# Length–radius law for Ga-seeded GaAs wires limited by arsenic capture

I want the length $L$ of a wire as a function of its radius $R$ and the growth time $t$, when gallium is plentiful in the droplet and arsenic sets the pace.

## Premises and conventions

1. The wire is a cylinder of constant radius $R$. A liquid gallium droplet, a spherical cap with contact angle $\beta$ measured through the liquid, covers its top. Gallium exchange with the surroundings keeps the droplet volume constant.
2. Arsenic arrives from an isotropic ideal gas of As$_2$ at the growth temperature $T$. Every surface element receives the same flux $F$. I count all arsenic fluxes and densities in atoms, so one molecule counts as two.
3. A fraction $s_d$ of the flux enters the droplet. A fraction $s_w$ enters a dilute, mobile layer of As$_2$ on the sidewall. Both fractions are independent of pressure.
4. Sidewall molecules diffuse with coefficient $D$ and desorb after a mean time $\tau$. They do not crystallise on the sidewall, and no net current crosses the wire base. I write $\lambda=\sqrt{D\tau}$.
5. Crystallisation under the droplet is fast, so the liquid stays in equilibrium with the wire. The sidewall layer at the droplet edge is in equilibrium with the liquid.
6. The droplet's arsenic content is stationary, and $dL/dt\ll\lambda/\tau$, so the sidewall profile is quasi-stationary.
7. The parameters $\beta$, $\lambda$, $s_d$, $s_w$ and the surface energies do not depend on $R$.

The volume per GaAs pair is $\Omega$. Chemical potentials of arsenic are per atom, so an As$_2$ molecule has twice that value.

## Step 1: the Gibbs–Thomson term

Lengthening the wire by $dL$ creates sidewall area $2\pi R\,dL$ and adds $\pi R^2dL/\Omega$ pairs. With sidewall energy $\gamma_w$ per area, the surface cost per pair is

$$\frac{2\pi R\,\gamma_w\,dL}{\pi R^2\,dL/\Omega}=\frac{2\Omega\gamma_w}{R}.$$

The droplet's curvature matters too. Its sphere has radius $R/\sin\beta$, so the Laplace pressure is $2\gamma_l\sin\beta/R$, where $\gamma_l$ is the liquid surface energy. I treat the liquid as incompressible and so dilute in arsenic that its gallium has the chemical potential of pure gallium. With $\Omega_{\rm Ga}$ the volume per liquid gallium atom,

$$\mu_{\rm Ga}=\mu_{\rm Ga}^0+\frac{2\Omega_{\rm Ga}\gamma_l\sin\beta}{R}.$$

Let $g_s$ be the free energy per pair of the bulk crystal. Equilibrium between liquid and wire requires $\mu_l+\mu_{\rm Ga}=g_s+2\Omega\gamma_w/R$, where $\mu_l$ belongs to the dissolved arsenic. Hence

$$\mu_l=g_s-\mu_{\rm Ga}^0+\frac{2\Omega\gamma}{R},\qquad \gamma=\gamma_w-\frac{\Omega_{\rm Ga}}{\Omega}\gamma_l\sin\beta .$$

I take the effective energy $\gamma$ to be positive. With $\mu_v$ the arsenic chemical potential of the gas, I define the driving force per pair without size effects as $\Delta\mu_0=\mu_v+\mu_{\rm Ga}^0-g_s>0$. Subtraction gives

$$\mu_v-\mu_l=\Delta\mu_0-\frac{2\Omega\gamma}{R}.$$

## Step 2: net capture by the droplet

The cap has area $2\pi R^2/(1+\cos\beta)$. Referred to the wire cross-section $\pi R^2$, the captured flux is therefore

$$J_{\rm top}=\frac{2s_dF}{1+\cos\beta}.$$

To get the desorption, I imagine a gas at pressure $p'$ in equilibrium with the same liquid. The ideal-gas law for As$_2$ gives $2(\mu_l-\mu_v)=k_BT\ln(p'/p)$, with $p$ the actual pressure. At equal temperature the flux is proportional to pressure. Desorption depends on the state of the liquid and must balance capture from the imagined gas, so it equals $qJ_{\rm top}$ with

$$q=\frac{p'}{p}=\exp\!\left[-\frac{2}{k_BT}\left(\Delta\mu_0-\frac{2\Omega\gamma}{R}\right)\right].$$

The 2 in front of the bracket comes from arsenic leaving as As$_2$. The net direct supply is $J_{\rm top}(1-q)$ per cross-sectional area.

## Step 3: supply along the sidewall

Let $n(z)$ be the arsenic density in the sidewall layer, with $z=0$ at the base and $z=L$ at the droplet. With $J_{\rm side}=s_wF$, the stationary balance is

$$D\,n''-\frac{n}{\tau}+J_{\rm side}=0,\qquad n'(0)=0 .$$

Far from any sink, $n=J_{\rm side}\tau$, which is the density in equilibrium with the gas. The density of a dilute layer is proportional to the exponential of its molecular chemical potential over $k_BT$. Equilibrium with the liquid therefore sets $n(L)=qJ_{\rm side}\tau$, with the same $q$ as before. The solution is

$$n(z)=J_{\rm side}\tau\left[1-(1-q)\frac{\cosh(z/\lambda)}{\cosh(L/\lambda)}\right].$$

The current into the droplet per length of perimeter follows from $D=\lambda^2/\tau$:

$$-D\,n'(L)=\lambda J_{\rm side}(1-q)\tanh\frac{L}{\lambda}.$$

## Step 4: the growth law

Each arsenic atom retained by the droplet makes one pair. Balancing over the cross-section and the perimeter gives

$$\frac{\pi R^2}{\Omega}\frac{dL}{dt}=\pi R^2J_{\rm top}(1-q)+2\pi R\,\lambda J_{\rm side}(1-q)\tanh\frac L\lambda ,$$

and so

$$\boxed{\frac{dL}{dt}=\Omega(1-q)\left[J_{\rm top}+\frac{2\lambda}{R}J_{\rm side}\tanh\frac L\lambda\right]}$$

The gallium flux does not appear: under premise 1 it maintains the droplet, while retained arsenic sets the length.

## Step 5: length against time

For a given wire $R$ and $q$ are constant. I restrict this step to $q<1$ and set

$$A=\Omega J_{\rm top}(1-q),\qquad b=\frac{2\lambda J_{\rm side}}{RJ_{\rm top}},\qquad \ell=\frac L\lambda .$$

Then $dL/dt=A(1+b\tanh\ell)$. With $L(0)=0$, separation of variables gives

$$\frac{At}{\lambda}=\int_0^\ell\frac{dx}{1+b\tanh x}=\int_0^\ell\frac{\cosh x\,dx}{\cosh x+b\sinh x}.$$

For $b\ne1$ I split the numerator into the denominator and its derivative:

$$\cosh x=\frac{(\cosh x+b\sinh x)-b(\sinh x+b\cosh x)}{1-b^2}.$$

Integration yields the length–radius law in implicit form:

$$\boxed{\frac{At}{\lambda}=\frac{\ell-b\ln(\cosh\ell+b\sinh\ell)}{1-b^2}}$$

**Short wires, $L\ll\lambda$.** Here $\tanh\ell\to\ell$, and the rate equation becomes linear in $L$:

$$L=\frac{RJ_{\rm top}}{2J_{\rm side}}\left(e^{t/t_e}-1\right),\qquad t_e=\frac{R}{2\Omega J_{\rm side}(1-q)}.$$

The prefactor is $\lambda/b$. The exponential can thus develop within $L\ll\lambda$ if $b\gg1$.

**Long wires, $L\gg\lambda$.** Now $\ln(\cosh\ell+b\sinh\ell)\to\ell+\ln[(1+b)/2]$. Solving for $L$ gives

$$L\to\Omega(1-q)\left[J_{\rm top}+\frac{2\lambda J_{\rm side}}{R}\right]t-\lambda\,\frac{b}{b-1}\ln\frac{1+b}{2}.$$

The sidewall term in the bracket varies as $1/R$. The subtracted length records the slower start, when the collecting sidewall was still short.

## Step 6: minimum radius and fastest radius

The bracket in the growth law is positive, so the rate vanishes where $q=1$:

$$R_{\min}=\frac{2\Omega\gamma}{\Delta\mu_0}.$$

Below this radius $q>1$ and the wire shrinks. Above it I compare radii at the same $L$, using

$$u=\frac{R_{\min}}R,\qquad \sigma=\frac{2\Delta\mu_0}{k_BT},\qquad a=\frac{2\lambda J_{\rm side}}{J_{\rm top}R_{\min}}\tanh\frac L\lambda .$$

The growth rate is then $\Omega J_{\rm top}f(u)$ with

$$f(u)=(1+au)\left[1-e^{-\sigma(1-u)}\right],\qquad 0<u<1.$$

Differentiating twice,

$$f''(u)=-\sigma\left[2a+\sigma(1+au)\right]e^{-\sigma(1-u)}<0,$$

so $f$ is concave. Since $f(0)>0$ and $f(1)=0$, there is one interior maximum exactly when $f'(0)>0$. This condition reads

$$a>\frac{\sigma}{e^\sigma-1}.$$

If it fails, $f$ falls with $u$, and the rate rises with $R$ at every radius above $R_{\min}$. A fastest intermediate radius therefore needs enough sidewall collection as well as the Gibbs–Thomson term.

To locate the maximum I set $y=\sigma(1-u)$. The condition $f'=0$, multiplied by $e^y$, is $a(e^y-1)=\sigma(1+au)$. Substituting $\sigma u=\sigma-y$ gives

$$e^y+y=c,\qquad c=1+\sigma+\frac{\sigma}{a}.$$

With $w=e^y$ this becomes $we^w=e^c$, so $w=W(e^c)$, where $W$ is the principal Lambert function. Hence

$$\boxed{y_*=c-W(e^c),\qquad R_*=R_{\min}\frac{\sigma}{\sigma-y_*}}$$

## Numerical illustration

I take a model Ga-seeded GaAs wire at $T=$ 880 K, grown for 600 s. The assumed parameters are:

- pair volume $\Omega=$ 0.045 nm³ and effective surface energy $\gamma=$ 0.5 J/m²;
- driving force $\Delta\mu_0=$ 50 meV per pair;
- arsenic flux $F=$ 5 atoms nm⁻² s⁻¹, with $s_d=$ 1 and $s_w=$ 1;
- contact angle $\beta=$ 120° and sidewall length $\lambda=$ 20 nm.

These give $J_{\rm top}=$ 20.0 nm⁻² s⁻¹, $\sigma=$ 1.32 and $R_{\min}=$ 5.62 nm. In the long-wire limit $\tanh(L/\lambda)\to1$, so $a=$ 1.78. The threshold $\sigma/(e^\sigma-1)$ is 0.482, which $a$ exceeds, so a fastest radius exists. From $c=$ 3.06 I get $y_*=$ 0.810 and $R_*=$ 14.6 nm.

The table compares this radius with a thinner and a thicker wire. The rates are long-wire values, and the lengths solve the implicit law from $L(0)=0$.

| $R$ (nm) | $dL/dt$ (nm/s) | $L$ after 600 s (nm) |
|---:|---:|---:|
| 8 | 0.658 | 383 |
| 14.6 | 0.843 | 498 |
| 40 | 0.763 | 455 |

In this model the wire at $R_*$ is the longest of the three. The thinner wire loses more arsenic through the Gibbs–Thomson term, and the thicker one gains less from its sidewall per unit cross-section.

The growth rate $dL/dt$ of a long wire is plotted against $R$, together with the part supplied by direct capture alone, for $T=$ 880 K, $\Delta\mu_0=$ 50 meV, $\lambda=$ 20 nm and the other parameters as listed above. Both curves cross zero at $R_{\min}$, but direct capture alone gives a rate that keeps rising with $R$. The sidewall supply adds the maximum at $R_*=$ 14.6 nm, which is steep on the thin side and shallow on the thick side.

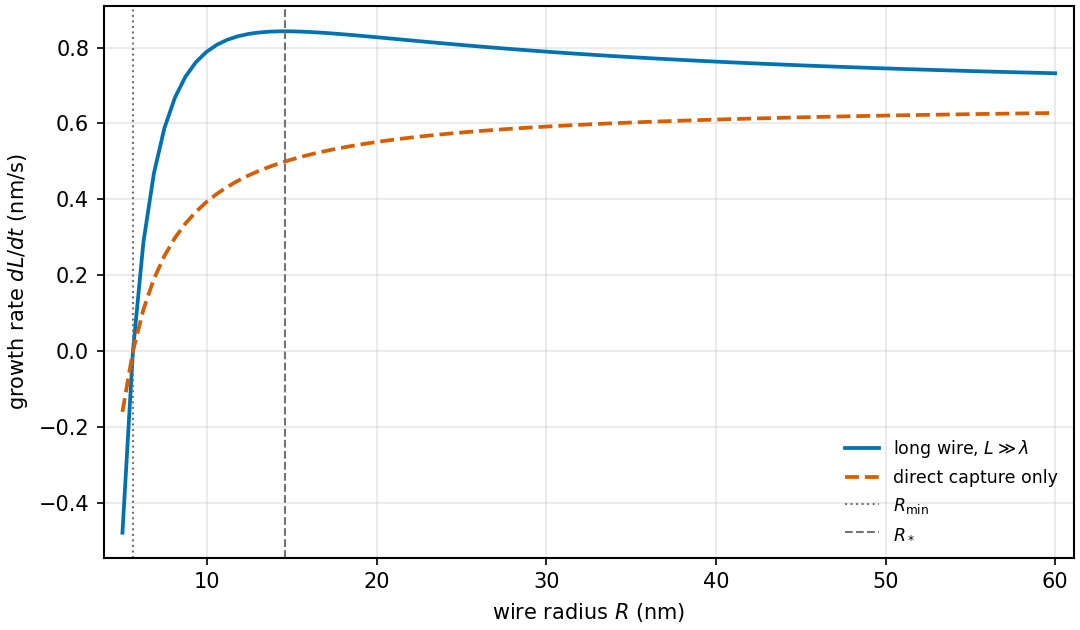

